Dear colleague,

The carbon-free ceiling on a carbonyl pressure is written for a pure metal at unit activity, and unit activity presupposes that the metal is unstrained. A nickel film bonded unstrained to a substrate of different thermal expansion, and then heated without relaxing, does not meet that premise. I show below that strain of either sign raises the ceiling, by a fraction quadratic in the strain. For a model film at 400 K in your CO with 1 percent CO₂, the rise is 0.045 percent in the (001) orientation and 0.085 percent in the (111) orientation.

**Where the assumption enters**

Take ideal gases at a uniform temperature $T$, with partial pressures in units of the standard pressure $p^\circ$ = 1 bar. The total pressure is held at $p^\circ$, argon making up any balance. The standard state of each solid is the pure bulk solid under hydrostatic pressure $p^\circ$, and its activity $a$ is defined by $\mu=\mu^\circ+kT\ln a$, where $\mu$ is the chemical potential per atom and $k$ is Boltzmann's constant. I take the metal M to dissolve no carbon or oxygen and to form neither carbide nor oxide.

For $2\,\mathrm{CO}=\mathrm{C(s)}+\mathrm{CO_2}$ and $\mathrm{M(s)}+n\,\mathrm{CO}=\mathrm{M(CO)}_n$, the law of mass action gives

$$a_{\mathrm C}=K_B\,\frac{p_{\mathrm{CO}}^2}{p_{\mathrm{CO_2}}},\qquad p_{\mathrm{M(CO)}_n}=K_n\,a_{\mathrm M}\,p_{\mathrm{CO}}^{\,n}. \tag{1}$$

Here $a_{\mathrm C}$ is the carbon activity that the gas imposes. Depositing one atom of bulk carbon changes the Gibbs energy by $-kT\ln a_{\mathrm C}$, so an equilibrium without solid carbon requires $a_{\mathrm C}\le1$, that is, $p_{\mathrm{CO}}\le(p_{\mathrm{CO_2}}/K_B)^{1/2}$. Inserting this in the second relation gives

$$p_{\mathrm{M(CO)}_n}\le a_{\mathrm M}\,K_n\left(\frac{p_{\mathrm{CO_2}}}{K_B}\right)^{n/2}. \tag{2}$$

The ceiling over pure, unstrained metal is (2) with $a_{\mathrm M}=1$, and this substitution is where the assumption enters. The carbon condition does not contain $a_{\mathrm M}$, so the whole effect of strain is carried by this one factor.

**The activity of a strained film**

Consider a flat single-crystal film of a cubic metal on a thick substrate, which fixes an equal strain $\varepsilon$ in all directions of the film plane. Strain is measured from the standard state at $T$, with tension positive. The film is linearly elastic and does not relax by slip. Its surface and interface energies are independent of its thickness. Atoms join or leave at the top face, where each new layer continues the strained lattice beneath it.

Let $f$ and $v$ be the Helmholtz energy and the volume per atom. The standard state minimises $g=f+p^\circ v$ with respect to every strain component, so the expansion of $g$ has no linear term. To second order, $g=\mu^\circ_{\mathrm M}+\Omega w$, where $\Omega$ is the atomic volume in the standard state and, in the cube axes,

$$w=\tfrac12C_{11}\,(e_{11}^2+e_{22}^2+e_{33}^2)+C_{12}\,(e_{11}e_{22}+e_{22}e_{33}+e_{33}e_{11})+2C_{44}\,(e_{12}^2+e_{23}^2+e_{31}^2). \tag{3}$$

The $e_{ij}$ are tensor strains and the $C_{ij}$ are isothermal stiffnesses. The top face bears the gas pressure and no other load, so the strain components that the substrate leaves free take the values that minimise $w$. For a (001) or (111) film, the rotational symmetry about the normal excludes shear between the normal and the plane, and one free component remains.

For (001), put $e_{11}=e_{22}=\varepsilon$ and $e_{33}=\eta$. Then

$$w=(C_{11}+C_{12})\,\varepsilon^2+2C_{12}\,\varepsilon\eta+\tfrac12C_{11}\,\eta^2,$$

which is least at $\eta=-2C_{12}\varepsilon/C_{11}$.

For (111), add to the isotropic strain $\varepsilon$ a stretch $3u$ along the body diagonal. Each diagonal component is then $\varepsilon+u$ and each off-diagonal component is $u$. With $A=C_{11}+2C_{12}$,

$$w=\tfrac32A\,(\varepsilon+u)^2+6C_{44}\,u^2,$$

which is least at $u=-A\varepsilon/(A+4C_{44})$.

In both cases the minimum is $w=Y\varepsilon^2$, with the biaxial moduli

$$Y_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad Y_{111}=\frac{6AC_{44}}{A+4C_{44}}. \tag{4}$$

The in-plane stress, counted from the hydrostatic state, is $\sigma=\tfrac12\,dw/d\varepsilon=Y\varepsilon$.

A film of $N$ atoms therefore has the free energy $G=N(\mu^\circ_{\mathrm M}+\Omega Y\varepsilon^2)$, plus surface and interface terms independent of $N$. Exchange at the top face changes $N$ and leaves $\varepsilon$ fixed, so $\mu_{\mathrm M}=\mu^\circ_{\mathrm M}+\Omega Y\varepsilon^2$. The corrected ceiling is

$$p_{\mathrm{M(CO)}_n}\le e^{\delta}\,K_n\left(\frac{p_{\mathrm{CO_2}}}{K_B}\right)^{n/2},\qquad \delta=\frac{\Omega Y\varepsilon^2}{kT}=\frac{\Omega\sigma^2}{YkT}. \tag{5}$$

Since $e^\delta=1+\delta+\dots$, the first relative correction is $\delta$. A stable crystal has $w>0$ for any nonzero strain, so $\delta$ is positive in compression as well as in tension. It is independent of $K_B$, $K_n$, $n$ and the gas composition.

The absence of a term linear in the stress rests on the premise of exchange at the top face. If $dN$ atoms were instead inserted into the existing layers at fixed film area, the strain would change by $d\varepsilon=-dN/2N$ to leading order. This would contribute $2N\Omega Y\varepsilon\,d\varepsilon=-\Omega\sigma\,dN$ to $dG$. A film that thickens or thins from the top keeps its area per atom in each layer, and that work is not done.

**The size in your setting**

For nickel I use the compiled room-temperature stiffnesses listed by Blaschke: $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa and $C_{44}$ = 124.2 GPa. The compiled room-temperature linear expansion coefficient, from Kaye and Laby, is $\alpha_{\mathrm{Ni}}$ = 13.4 ppm/K. I treat the stiffnesses as isothermal and hold all four values constant up to 400 K.

The remaining parameters are assumed, so the results belong to a model film. They are an atomic volume $\Omega$ = 11 Å³, a substrate expansion coefficient $\alpha_s$ = 3 ppm/K, and a temperature $T_0$ = 300 K at which the film is unstrained. To first order in the thermal expansion,

$$\varepsilon=(\alpha_s-\alpha_{\mathrm{Ni}})(T-T_0),$$

which is −0.104 percent at 400 K, a compression. Equations (4) and (5) then give:

| Orientation | $Y$ (GPa) | $\sigma$ (MPa) | $\delta$ |
|---|---|---|---|
| (001) | 210 | −218 | 4.52 × 10⁻⁴ |
| (111) | 394 | −410 | 8.49 × 10⁻⁴ |

Both corrections are below one part in a thousand. Within the same elastic model, raising the ceiling by a fraction $r$ takes $|\varepsilon|=[kT\ln(1+r)/\Omega Y]^{1/2}$. For a rise of 1 percent this is a strain of 0.488 percent in the (001) film and 0.356 percent in the (111) film.

The strain $\varepsilon$ runs from compression to tension in the figure, which shows the rise $e^\delta-1$ from (5) for both orientations at fixed $T$ = 400 K and $\Omega$ = 11 Å³. The curves are nearly parabolic and symmetric about zero strain, with the stiffer (111) film rising faster. The thermal strain of the model film lies close to their common minimum, well short of the strains at which they cross the line $r$ = 1 percent.

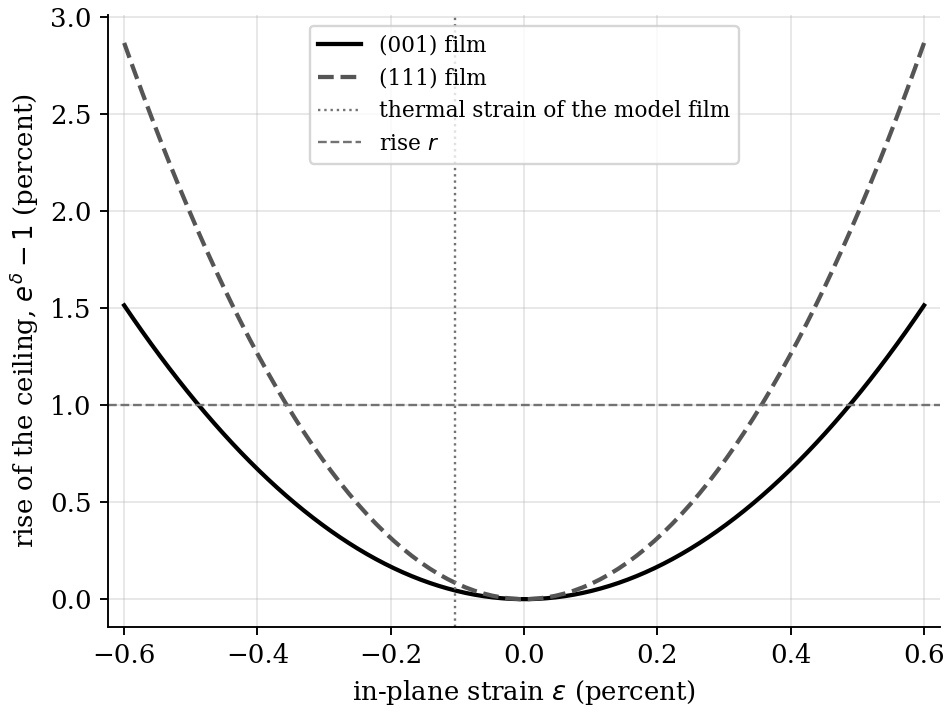

To place the ceiling itself, take $n=4$ for $\mathrm{Ni(CO)_4}$, with assumed round constants $K_B$ = 10¹³ and $K_4$ = 1 at 400 K. By (1), your undiluted mixture at 1 bar then has a carbon activity of 9.8 × 10¹⁴. This exceeds unity, so in the model that gas is not in a carbon-free equilibrium, whatever the strain of the film.

If you keep its CO₂ pressure of 0.010 bar, the carbon condition requires the CO pressure to be at most 3.2 × 10⁻⁸ bar, and the unstrained ceiling is 1.0 × 10⁻³⁰ bar. If you instead keep the CO₂ fraction $y$ of the two carbon oxides and dilute both with argon, the condition becomes $p_{\mathrm{CO}}\le y/[(1-y)K_B]$. This limit is 1.0 × 10⁻¹⁵ bar, and the unstrained ceiling there is 1.0 × 10⁻⁶⁰ bar. Strain multiplies either ceiling by the same factor $e^\delta$.

Finally, the ceiling (5) varies as $p_{\mathrm{CO_2}}^{\,n/2}$, so the strain shifts it as much as a relative increase of $e^{2\delta/n}-1$ in the CO₂ pressure does. For the (111) film, which has the larger correction, that increase is 4.2 × 10⁻⁴. The whole effect of the strain on the ceiling thus equals that of raising the CO₂ pressure from 1 percent to 1.0004 percent of the total.